An electron and a positron with equal energies collide head-on and turn into two photons. $F$ is the relative intensity at angle $\theta$ from the beam, calculated to lowest order. Setting the lepton mass to zero simplifies $F$, but its integral then diverges at the poles, so a cone of half-angle $\theta_c$ is cut out around each.

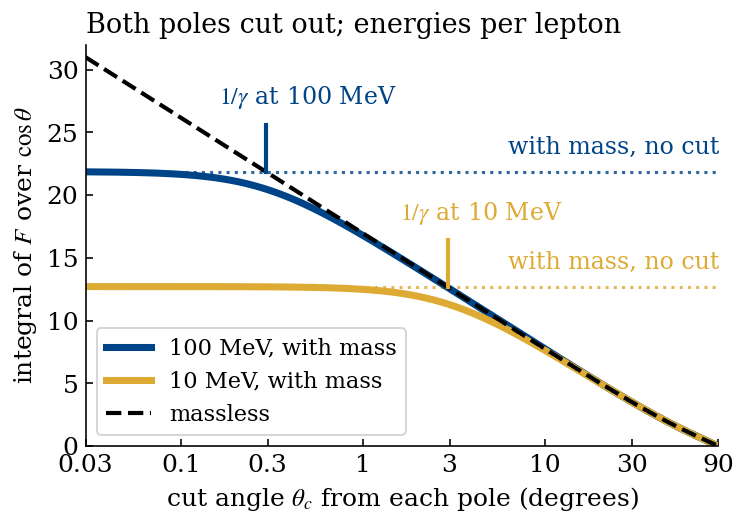

**Exercise**

a) The massless formula is to reproduce the uncut integral with mass. Find the setting $\theta_c$ needed at each energy drawn, then predict the uncut integral at 1000 MeV per lepton.

b) A detector really is blind within 1° of each pole. At which of the two drawn energies can the massless formula be trusted there?

**Solution**

a) Follow each dotted line to the dashed curve. They meet near 3° for 10 MeV and 0.3° for 100 MeV, at the $1/\gamma$ marks. Since $\gamma$ is energy divided by rest energy, ten times the energy needs a tenth of the angle: 0.03° at 1000 MeV. There the dashed curve reads about 31, the predicted integral.

b) Now compare solid with dashed at 1°. Blue almost touches it, so 100 MeV is safe. Yellow reads about 12.5 against 17: the massless result is over a third too large. A real cut must lie well outside $1/\gamma$; the cut in (a) only stands in for the missing mass.